\section*{How much of a plane sound wave passes through a silicon wafer in water?}

\subsection*{Question}

A silicon wafer of thickness $775\,\mu\mathrm{m}$ hangs in a megasonic tank filled with water. A plane wave of frequency $1\,\mathrm{MHz}$ meets its front face at normal incidence. I want the fraction of the incident intensity that reaches the water behind the wafer.

My attempt was to take each face alone, write down the intensity fraction that crosses it, and multiply the two. With $Z_1$ for the impedance of the water and $Z_2$ for that of the silicon, this gives
\begin{equation}
S=\left[\frac{4Z_1Z_2}{(Z_1+Z_2)^2}\right]^2 ,
\label{eq:product}
\end{equation}
which contains neither the thickness nor the frequency. I have also read that a lossless plate half a wavelength thick lets everything through, whatever its impedance. These two statements disagree. Which one follows from the equations of motion, and what does the other leave out?

\subsection*{Answer}

The half-wave statement follows. For a lossless plate of thickness $d$ and wavenumber $k_2$, with the same liquid on both sides, the transmitted intensity fraction is
\begin{equation}
T=\frac{1}{1+\dfrac14\left(\dfrac{Z_2}{Z_1}-\dfrac{Z_1}{Z_2}\right)^2\sin^2(k_2d)} .
\label{eq:result}
\end{equation}
Your product keeps the wave that crosses the plate once and drops the echoes inside the plate. Below I derive \eqref{eq:result} from the equations of motion, then recover it by adding the echoes to your product, and then put in the wafer.

\subsubsection*{Premises}

\begin{enumerate}
\item The plate fills $0<x<d$ and is unbounded sideways. It is homogeneous, linearly elastic and lossless. It is a cubic crystal whose $[100]$ axis lies along $x$.
\item The same liquid fills $x<0$ and $x>d$. It is inviscid, lossless and at rest apart from the sound, and the sound is weak enough for linear equations.
\item A plane wave arrives from $x=-\infty$ and travels towards $+x$. Nothing arrives from $x=+\infty$.
\item Liquid and plate stay in contact at both faces.
\end{enumerate}

All fields vary in time as $e^{-i\omega t}$ with $\omega=2\pi f$, and the physical field is the real part. A factor $e^{ikx}$ with $k>0$ therefore describes a wave travelling towards $+x$.

\subsubsection*{One pair of equations for both media}

Let $u(x,t)$ be the displacement along $x$ and $v=\partial u/\partial t$ the velocity. In the plate, the sole nonzero strain is $\partial u/\partial x$. For a cubic crystal with its axes along the coordinates, Hooke's law then gives
\begin{equation}
\sigma_{xx}=C_{11}\frac{\partial u}{\partial x},\qquad
\sigma_{yy}=\sigma_{zz}=C_{12}\frac{\partial u}{\partial x},\qquad
\sigma_{xy}=\sigma_{xz}=\sigma_{yz}=0 .
\end{equation}
None of these stresses depends on $y$ or $z$, and the shear stresses vanish, so no force acts sideways and the motion stays along $x$. Define $p=-\sigma_{xx}$ in the plate, and let $p$ be the excess pressure in the liquid. In the liquid, $p=-K\,\partial u/\partial x$ with the bulk modulus $K$. Newton's law and the time derivative of the stress law now have the same form in both media:
\begin{equation}
\rho\frac{\partial v}{\partial t}=-\frac{\partial p}{\partial x},\qquad
\frac{\partial p}{\partial t}=-M\frac{\partial v}{\partial x},
\label{eq:motion}
\end{equation}
where $\rho$ is the density at rest, $M=K$ in the liquid and $M=C_{11}$ in the plate.

Eliminating $v$ gives the wave equation with speed $c=\sqrt{M/\rho}$. Its solutions at frequency $\omega$ are, with $k=\omega/c$,
\begin{equation}
p=Ae^{ikx}+Be^{-ikx}.
\end{equation}
The first equation of \eqref{eq:motion} reads $-i\omega\rho v=-\partial p/\partial x$, hence
\begin{equation}
v=\frac{1}{Z}\left(Ae^{ikx}-Be^{-ikx}\right),\qquad Z=\rho c .
\label{eq:velocity}
\end{equation}
The common factor $e^{-i\omega t}$ is left out here and below. Index 1 marks the liquid and index 2 the plate.

\subsubsection*{From the front face to the back face}

At $x=0$ inside the plate, $p(0)=A+B$ and $Z_2v(0)=A-B$. Write $\varphi=k_2d$. Evaluating the fields at $x=d$ and replacing $A$ and $B$ by $p(0)$ and $v(0)$ gives
\begin{equation}
\begin{pmatrix}p(d)\\ v(d)\end{pmatrix}
=\begin{pmatrix}\cos\varphi & iZ_2\sin\varphi\\[2pt]
\dfrac{i}{Z_2}\sin\varphi & \cos\varphi\end{pmatrix}
\begin{pmatrix}p(0)\\ v(0)\end{pmatrix}.
\label{eq:transfer}
\end{equation}
The determinant is $\cos^2\varphi+\sin^2\varphi=1$. The inverse follows by changing the sign of $\varphi$:
\begin{equation}
\begin{aligned}
p(0)&=p(d)\cos\varphi-iZ_2\,v(d)\sin\varphi,\\
v(0)&=v(d)\cos\varphi-\frac{i}{Z_2}\,p(d)\sin\varphi .
\end{aligned}
\label{eq:inverse}
\end{equation}

\subsubsection*{Matching to the liquid}

Take a thin slice of material that encloses a face. As its thickness goes to zero, so does its mass, and a finite acceleration then requires equal normal stress on its two sides. Thus $p$ is continuous. Since liquid and plate stay in contact, $v$ is continuous too. In the linear theory both conditions are applied at the rest positions $x=0$ and $x=d$. The inviscid liquid exerts no shear stress, which agrees with $\sigma_{xy}=\sigma_{xz}=0$ in the plate.

Let $P$ be the pressure amplitude of the incident wave, $aP$ that of the reflected wave at $x=0$, and $bP$ that of the transmitted wave at $x=d$. By \eqref{eq:velocity}, the liquid fields at the two faces are
\begin{equation}
\begin{aligned}
p(0)&=P(1+a), & v(0)&=\frac{P}{Z_1}(1-a),\\
p(d)&=Pb, & v(d)&=\frac{P}{Z_1}\,b .
\end{aligned}
\end{equation}
Insert these into \eqref{eq:inverse} and use the ratio $\zeta=Z_2/Z_1$:
\begin{equation}
\begin{aligned}
1+a&=b\left(\cos\varphi-i\zeta\sin\varphi\right),\\
1-a&=b\left(\cos\varphi-\frac{i}{\zeta}\sin\varphi\right).
\end{aligned}
\end{equation}
The sum of the two lines contains $b$ alone, and their difference gives $a$:
\begin{equation}
b=\frac{1}{\cos\varphi-\dfrac{i}{2}\left(\zeta+\dfrac1\zeta\right)\sin\varphi},\qquad
a=-\frac{i}{2}\left(\zeta-\frac1\zeta\right)b\,\sin\varphi .
\label{eq:amplitudes}
\end{equation}

\subsubsection*{From amplitudes to intensities}

The material on the left of a plane does work on the material on its right at the rate $pv$ per unit area, with real fields. For complex amplitudes $p$ and $v$, the average over one period is
\begin{equation}
I=\frac12\,\mathrm{Re}\,(p\,v^{*}) .
\end{equation}
The incident wave alone carries $P^2/(2Z_1)$ for real $P$, and the transmitted wave carries $|b|^2P^2/(2Z_1)$. The impedance is the same because the liquid is the same on both sides, so $T=|b|^2$. From \eqref{eq:amplitudes},
\begin{equation}
\frac1T=\cos^2\varphi+\frac14\left(\zeta+\frac1\zeta\right)^2\sin^2\varphi .
\end{equation}
Now substitute $\cos^2\varphi=1-\sin^2\varphi$ and
\begin{equation}
\frac14\left(\zeta+\frac1\zeta\right)^2-1=\frac14\left(\zeta-\frac1\zeta\right)^2 .
\end{equation}
This yields
\begin{equation}
\frac1T=1+G\sin^2\varphi,\qquad
G=\frac14\left(\zeta-\frac1\zeta\right)^2 ,
\end{equation}
which is \eqref{eq:result}.

The reflected intensity fraction gives a check on the algebra. By \eqref{eq:amplitudes}, $|a|^2=G\,T\sin^2\varphi$, so
\begin{equation}
|a|^2+T=T\left(1+G\sin^2\varphi\right)=1 ,
\end{equation}
as energy conservation requires for a lossless plate.

\subsubsection*{Full and least transmission}

For $Z_1=Z_2$ one has $G=0$ and $T=1$ at every thickness. For $Z_1\ne Z_2$, $G$ is positive, so $T=1$ requires $\sin\varphi=0$. With the wavelength $\lambda_2=2\pi/k_2$ in the plate, this means
\begin{equation}
d=n\,\frac{\lambda_2}{2},\qquad
f_n=\frac{n\,c_2}{2d},\qquad n=1,2,3,\dots
\label{eq:half}
\end{equation}
The matrix in \eqref{eq:transfer} shows why the impedance of the plate drops out. At $\varphi=n\pi$ it is the unit matrix times $(-1)^n$, so $p/v$ is the same at both faces. At the back face this ratio is $Z_1$. The front face therefore presents to the arriving wave the ratio $Z_1$ of the liquid itself, and nothing is reflected.

The least transmission occurs at $\sin^2\varphi=1$, where $d$ is an odd multiple of $\lambda_2/4$:
\begin{equation}
T_{\min}=\frac{1}{1+G}=\frac{4}{(\zeta+1/\zeta)^2}.
\end{equation}

The width of a transmission peak follows as well. At half height $G\sin^2\varphi=1$, which has solutions if $G\ge1$. For $G>1$ they lie at $\varphi=n\pi\pm\delta$ with $\sin\delta=1/\sqrt G$ and $0<\delta<\pi/2$. Since $\varphi=2\pi fd/c_2$, the full width in frequency is
\begin{equation}
\Delta f=\frac{c_2}{\pi d}\arcsin\frac{2}{|\zeta-1/\zeta|}.
\label{eq:width}
\end{equation}

\subsubsection*{What the product of the two faces leaves out}

Consider a single face between two half-spaces, with a wave of unit pressure amplitude arriving from medium $i$ and passing into medium $j$. Let $g_{ij}$ be the reflected and $h_{ij}$ the transmitted pressure amplitude. Continuity of $p$ and $v$ reads
\begin{equation}
1+g_{ij}=h_{ij},\qquad \frac{1-g_{ij}}{Z_i}=\frac{h_{ij}}{Z_j},
\end{equation}
with the solution
\begin{equation}
h_{ij}=\frac{2Z_j}{Z_i+Z_j},\qquad g_{ij}=\frac{Z_j-Z_i}{Z_i+Z_j}.
\end{equation}
The intensity fraction across this face is $h_{ij}^2Z_i/Z_j=4Z_iZ_j/(Z_i+Z_j)^2$. Two such factors give your product \eqref{eq:product}.

In the plate, the wave that enters at the front reaches the back with phase factor $e^{i\varphi}$. One part leaves. The rest is reflected at the back, returns, is reflected at the front and arrives at the back again. Each such round trip multiplies the amplitude by $g_{21}^2e^{2i\varphi}$. The transmitted amplitude is the sum over all round trips,
\begin{equation}
b=h_{12}h_{21}e^{i\varphi}\sum_{m=0}^{\infty}\left(g_{21}^2e^{2i\varphi}\right)^m
=\frac{h_{12}h_{21}e^{i\varphi}}{1-g_{21}^2e^{2i\varphi}} .
\label{eq:echoes}
\end{equation}
The series converges because $g_{21}^2<1$ for positive impedances. Multiply numerator and denominator by $(1+\zeta)^2e^{-i\varphi}$:
\begin{equation}
b=\frac{4\zeta}{(1+\zeta)^2e^{-i\varphi}-(1-\zeta)^2e^{i\varphi}}
=\frac{4\zeta}{4\zeta\cos\varphi-2i(1+\zeta^2)\sin\varphi}.
\end{equation}
Division by $4\zeta$ returns $b$ of \eqref{eq:amplitudes}.

Your product is the squared modulus of the term $m=0$ alone. In a half-wave plate $e^{2i\varphi}=1$, so the direct wave and all echoes leave the back face in phase. Since $1-g_{21}^2=h_{12}h_{21}$, their sum has modulus 1. This is the full transmission that the product misses.

\subsubsection*{The wafer at $1\,\mathrm{MHz}$}

Take the wafer face to be $(100)$, as premise 1 requires. The elastic constant is $C_{11}=165.64\,\mathrm{GPa}$ (compiled value, Oses 2018, temperature not stated). The remaining inputs are assumed: a density of $2300\,\mathrm{kg/m^3}$ for the plate, and for the liquid a density of $1000\,\mathrm{kg/m^3}$ and a sound speed of $1500\,\mathrm{m/s}$. The results below belong to this model of the wafer in water.

The speed and wavelength in the plate are
\begin{equation}
c_2=\sqrt{C_{11}/\rho_2}=8.49\,\mathrm{km/s},\qquad
\lambda_2=c_2/f=8.49\,\mathrm{mm}.
\end{equation}
The impedances are $Z_1=1.50$ and $Z_2=19.5$, both in $\mathrm{kg/(mm^2\,s)}$. Their ratio and the phase across the plate are
\begin{equation}
\zeta=13.0,\qquad \varphi=2\pi d/\lambda_2=0.574\ \mathrm{rad}.
\end{equation}
With $G=41.8$ and $\sin^2\varphi=0.295$, the transmitted fraction is
\begin{equation}
T=\frac{1}{1+G\sin^2\varphi}=0.0750,
\end{equation}
so $7.50\,\%$ of the incident intensity reaches the water behind the wafer and $92.5\,\%$ is reflected.

Your product gives $7.03\,\%$ at this frequency and the same at every other. Equation \eqref{eq:result} instead falls to $2.33\,\%$ at the quarter-wave frequency $2.74\,\mathrm{MHz}$ and rises to full transmission at $f_1=5.48\,\mathrm{MHz}$. By \eqref{eq:width}, that peak has a full width at half height of $0.541\,\mathrm{MHz}$. At $1\,\mathrm{MHz}$, the thinnest plate of this material with full transmission has thickness $\lambda_2/2=4.24\,\mathrm{mm}$.

The full result $T$ crosses your constant product $S$ close to $1\,\mathrm{MHz}$, so the two nearly agree there, but $T$ then dips below $S$ and climbs far above it to the half-wave peak. Both transmitted fractions are plotted against frequency for the wafer of thickness $775\,\mu\mathrm{m}$ in water, with the densities, the elastic constant and the sound speed of the liquid held at the values above.

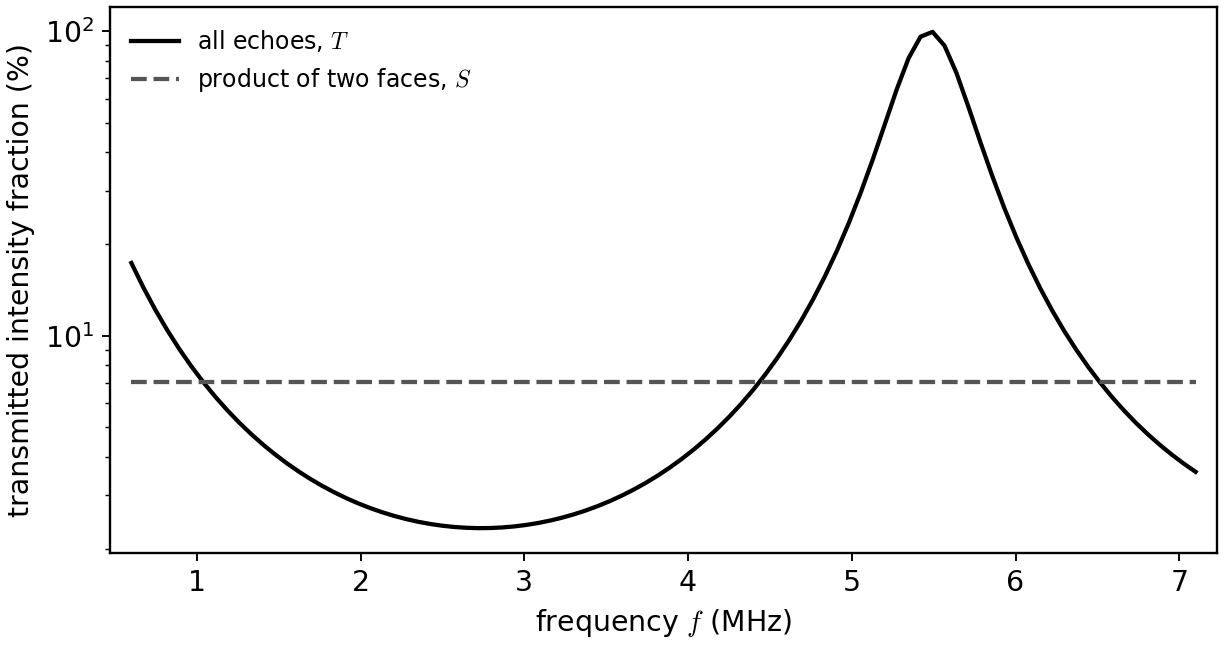

